Dear colleague,

A minimally coupled spin-3/2 field admits wavefronts faster than light. How does their excess speed respond when we change one condition at a time?

Take a classical vector-spinor $\psi_\mu$ of charge $q=-e$ and assumed mass $m=1.7$~GeV, a structureless model of the $\Omega^-$, in a prescribed uniform field $F_{\mu\nu}$. I use $\hbar=c=1$, metric $(+,-,-,-)$, $\epsilon^{0123}=-1$, $\gamma_5=i\gamma^0\gamma^1\gamma^2\gamma^3$, $\pi_\mu=i\partial_\mu-qA_\mu$, and multi-index gamma matrices antisymmetrised with unit weight. The Rarita--Schwinger equation is
\begin{equation}\label{rs}
\gamma^{\mu\nu\rho}\pi_\nu\psi_\rho+m\gamma^{\mu\rho}\psi_\rho=0 .
\end{equation}
Contracting with $\gamma_\mu$ and with $\pi_\mu$, and using $[\pi_\mu,\pi_\nu]=-iqF_{\mu\nu}$, gives
\begin{equation}
2\gamma^{\nu\rho}\pi_\nu\psi_\rho+3m\,\gamma\cdot\psi=0,\qquad
C\cdot\psi=0,\qquad
C^\rho=\gamma^\rho+\frac{iq}{3m^2}F_{\mu\nu}\gamma^{\mu\nu\rho}.
\end{equation}
Without a field these become $\gamma\cdot\psi=0$ and $\partial\cdot\psi=0$, and each $\psi_\mu$ obeys the Dirac equation. The eight conditions leave 8 of 16 components: four spin-3/2 states for each sign of frequency.

Now let $\psi$ be continuous while $\partial_\nu\psi_\rho$ jumps by $n_\nu u_\rho$ across a front with normal $n$. Equation~\eqref{rs} requires $\gamma^{\mu\nu\rho}n_\nu u_\rho=0$, which with its $\gamma_\mu$ contraction gives $(\gamma\cdot n)u^\mu=n^\mu\,\gamma\cdot u$. For $n^2\neq0$, therefore, $u_\rho=n_\rho\chi$ with a spinor $\chi$, and differentiating $C\cdot\psi=0$ demands $(C\cdot n)\chi=0$. Here
\begin{equation}
C\cdot n=\gamma\cdot n+(\gamma\cdot w)\gamma_5,\qquad
w^\sigma=\frac{2q}{3m^2}\,n_\rho\tilde F^{\rho\sigma},\qquad
\tilde F^{\rho\sigma}=\tfrac12\epsilon^{\rho\sigma\mu\nu}F_{\mu\nu}.
\end{equation}
Since $w\cdot n=0$, a nonzero jump with $n^2\neq0$ requires
\begin{equation}\label{char}
\det(C\cdot n)=(n^2+w^2)^2=0 .
\end{equation}

For a magnetic field $B$ and a parallel electric field $E$, define $b=B/B_c$ and $\eta=E/B_c$, where $B_c=3m^2/(2e)$, or $7.33 \times 10^{16}$~T in this model. A front moving at speed $v$ along a unit vector $\mathbf{s}$, at angle $\theta$ to the field, has $n^\mu=(v,\mathbf{s})$ and $w^2=b^2(\cos^2\theta-v^2)-\eta^2\sin^2\theta$. For the fronts that obey Eq.~\eqref{char}, which are the ones considered from here on,
\begin{equation}\label{speed}
v^2-1=\frac{(b^2+\eta^2)\sin^2\theta}{1-b^2}.
\end{equation}
For $|b|<1$, any such nonzero field makes these fronts spacelike when $\sin\theta\neq0$: this is the Velo--Zwanziger acausality.

Start from $B=1.0 \times 10^{16}$~T, $E=0$ and $\theta=\pi/2$, so that $b=0.136$. The excess speed is
\begin{equation}
\delta=v-1=(1-b^2)^{-1/2}-1=\tfrac12b^2+\tfrac38b^4+\dots,
\end{equation}
with positive coefficients throughout. Reasoning alone predicts the following.

\begin{enumerate}
\item Reverse the field. Only $b^2$ enters, so nothing changes.
\item Double $B$. Then $b^2$ quadruples and the higher terms grow faster, so $\delta$ rises more than fourfold.
\item Double $m$. Since $b^2\propto m^{-4}$, $\delta$ falls below a sixteenth of its starting value.
\item Tilt the normal to $\theta=\pi/4$. This halves $v^2-1$. Because $\delta$ is an increasing concave function of $v^2-1$ that vanishes at zero, it falls but keeps more than half its value.
\item Add $E=B$ (in SI, $E=cB$). This doubles $v^2-1$; by the same concavity, $\delta$ rises less than twofold.
\end{enumerate}

Evaluating Eq.~\eqref{speed} gives the sizes:

\begin{center}
\begin{tabular}{lcc}
Change & $\delta$ (\%) & Ratio to start \\
\hline
None & $0.944$ & $1$ \\
Field reversed & $0.944$ & $1$ \\
$B$ doubled & $3.95$ & $4.18$ \\
$m$ doubled & $0.0582$ & $0.0617$ \\
$\theta=\pi/4$ & $0.473$ & $0.501$ \\
$E=B$ added & $1.88$ & $1.99$
\end{tabular}
\end{center}

Finally, raise $B$ tenfold, to $b=1.36$. The denominator in Eq.~\eqref{speed} changes sign, and the transverse speed becomes imaginary: $v^2=1/(1-b^2)=-1.16$. Already at $|b|=1$ the planes of constant time satisfy Eq.~\eqref{char} and are characteristic. For $|B|\geq B_c$ the equation is therefore not hyperbolic with respect to laboratory time. Doubling the mass quadruples this threshold; a parallel electric field leaves it unchanged, because $\eta$ is absent from the denominator.

Three of the curves of $\delta$ against $B/B_c$ turn up together as $B$ approaches $B_c$, where they diverge, while the one for the doubled mass stays low because its threshold lies at four times that field. They show the starting conditions ($m=1.7$~GeV, $\theta=\pi/2$, $E=0$) and one change at a time, with the unit of the axis held at $B_c=7.33 \times 10^{16}$~T throughout. The vertical line marks the starting field, $b=0.136$.

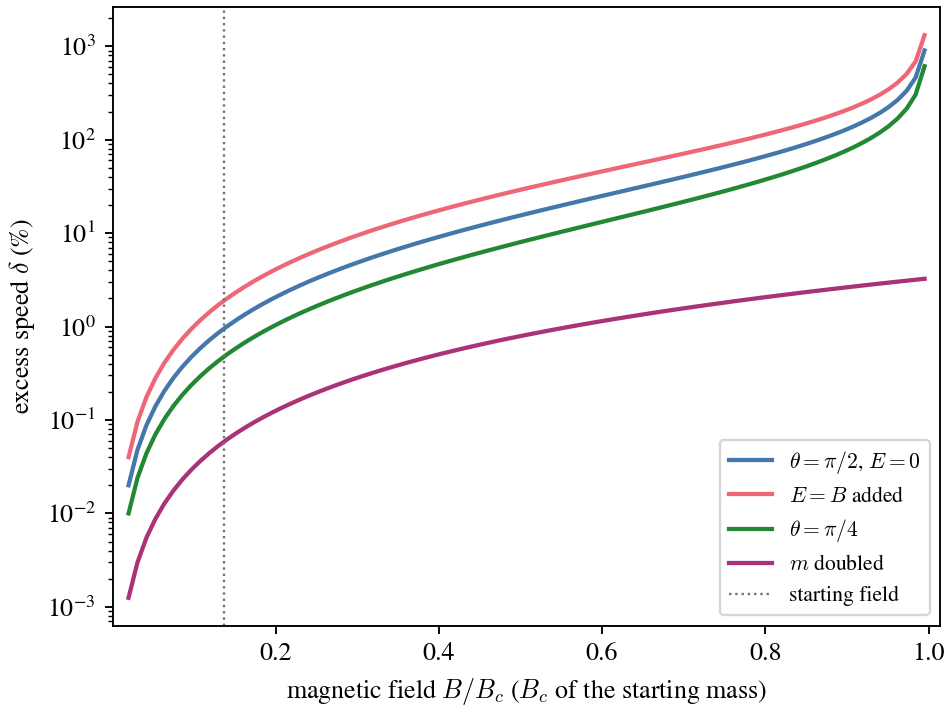

With best regards